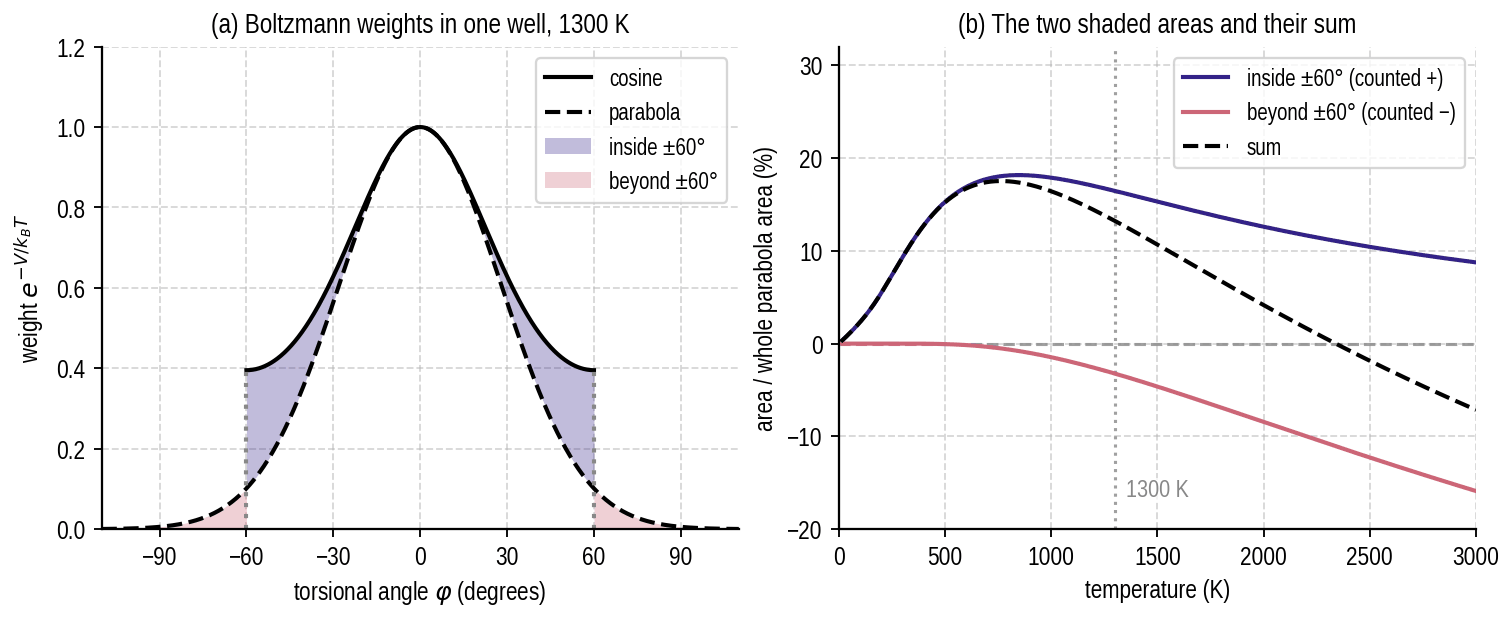

A methyl group twists in a threefold cosine potential, treated classically. Panel (a) compares the Boltzmann weight in one well with that of the parabola fitted at its minimum. Blue marks weight the parabola misses; pink marks weight it counts outside the well. Panel (b) follows both areas as the temperature changes, and their sum is the net difference, cosine minus parabola.

At one temperature well above 1300 K, the parabola gives exactly the right total area. How large is each shaded area there, as a share of the whole parabola area?

**A.** 0%  
**B.** About 3%  
**C.** About 11%  
**D.** About 18%

**Answer: C.** Find where the dashed curve in (b) crosses zero, then go straight up to the blue curve and straight down to the red one. Both lie about 11% from zero, on opposite sides. The total is right because two sizeable errors cancel, so a correct total doesn't show that the motion is harmonic.

- **A** is the sum, not each part. Both areas vanish together only towards 0 K.
- **B** is the outside area at 1300 K. The inside area is about five times larger there, so they can't cancel.
- **D** is the peak of the blue curve, where the outside area is still only about 1%.